**Question: How do charge and time to breakdown scale with the defect-generation parameters?**

I am modelling an nFET with 2 nm of SiO₂, in direct tunnelling at 3 V. Defects accumulate as N = (ξQ/q)^m, and breakdown occurs at N = N_BD. What are Q_BD and t_BD, and where does their scaling change?

**Answer**

Let N be the generated defects per area, Q the magnitude of the injected charge per area, and q > 0 the elementary charge. At fixed voltage ξ, m > 0 and N_BD are constants. Setting N = N_BD gives

Q_BD = q N_BD^(1/m) / ξ.

At constant current density J₀, t_BD = Q_BD/J₀. For m = 1 this is qN_BD/(ξJ₀).

**Dimensional analysis**

ξ has dimension length^(2−2/m), so it is a pure number at m = 1. To obtain a crossover in time, let the defects add current: J = J₀(1 + N/N_s), with all injected charge equally damaging. Then Q_BD is unchanged. Integrating dt = dQ/J with u = Q/Q_BD gives

t_BD = (Q_BD/J₀) F, F = ∫₀¹ du/(1 + r u^m), r = N_BD/N_s.

Since r contains neither ξ nor J₀, t_BD ∝ 1/(ξJ₀) at both small and large values, without a crossover or correction.

**Small and large N_BD or N_s**

For r ≪ 1, expand the integrand:

F = 1 − r/(m+1) + O(r²).

For large r, take m = 1/2. Substituting u = v² gives

F = 2[r − ln(1+r)]/r² = (2/r)[1 − (ln r)/r + O(1/r²)].

Thus t_BD changes from qN_BD²/(ξJ₀) to 2qN_BD N_s/(ξJ₀). The leading forms meet at r = 2, or N_BD = 2N_s. For m = 1, F = ln(1+r)/r instead.

**Small and large m**

Hold one point (Q₁, N₁) of the growth curve fixed while m varies. Then

Q_BD = Q₁ρ^(1/m), ρ = N_BD/N₁.

For large m, Q_BD = Q₁[1 + (ln ρ)/m + O(1/m²)]. As m → 0, Q_BD diverges exponentially in 1/m if ρ > 1 and vanishes if ρ < 1. The crossover is m = |ln ρ|, where Q_BD differs from Q₁ by a factor e.

**Voltage**

Let γ = ∂ln N/∂V at fixed Q, with m and N_BD independent of V. Then d ln ξ/dV = γ/m: logarithmic acceleration is divided by m, while an acceleration factor A of N becomes A^(1/m) for ξ. For constant γ, a step δV multiplies Q_BD by exp(−γδV/m) = 1 − γδV/m + …, with crossover at |δV| = m/|γ|.

**Numbers for the model device**

Assumed parameters:
• m = 0.5, N₁ = 10¹¹ cm⁻² at Q₁ = 10 C/cm²
• N_BD = 2 × 10¹² cm⁻², N_s = 10¹³ cm⁻²
• J₀ = 30 A/cm², γ = 4 V⁻¹

Results:
• ξ = qN₁²/Q₁ = 160 cm⁻²
• Q_BD = 4000 C/cm²
• t_BD = 133 s at constant current
• r = 0.200, giving t_BD = 118 s with current growth; the first-order formula gives 116 s
• crossovers: N_BD = 2.00 × 10¹³ cm⁻², m = 3.00, |δV| = 0.125 V

The model device therefore lies below the crossovers in both N_BD and m.

The full t_BD curve bends gradually from quadratic to linear growth with N_BD, staying below both leading forms, which cross at N_BD = 2N_s. It is plotted for m = 0.5, ξ = 160 cm⁻², N_s = 10¹³ cm⁻² and J₀ = 30 A/cm², all held fixed.

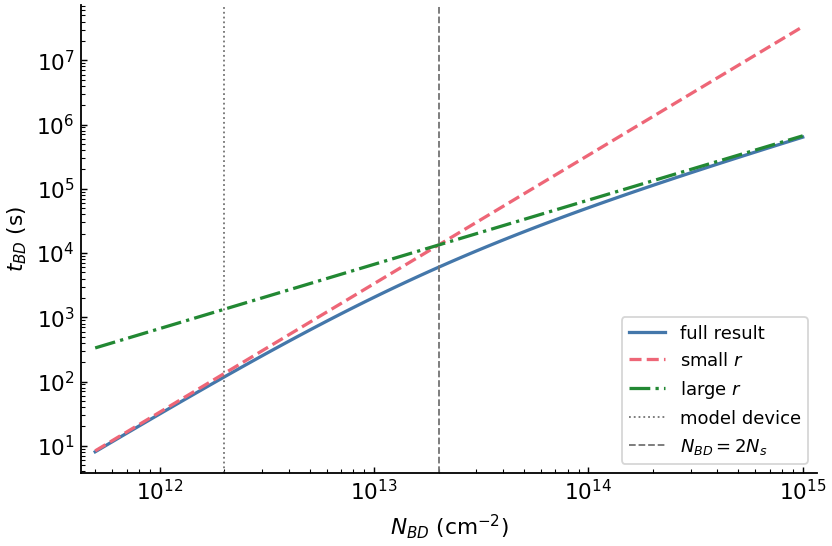

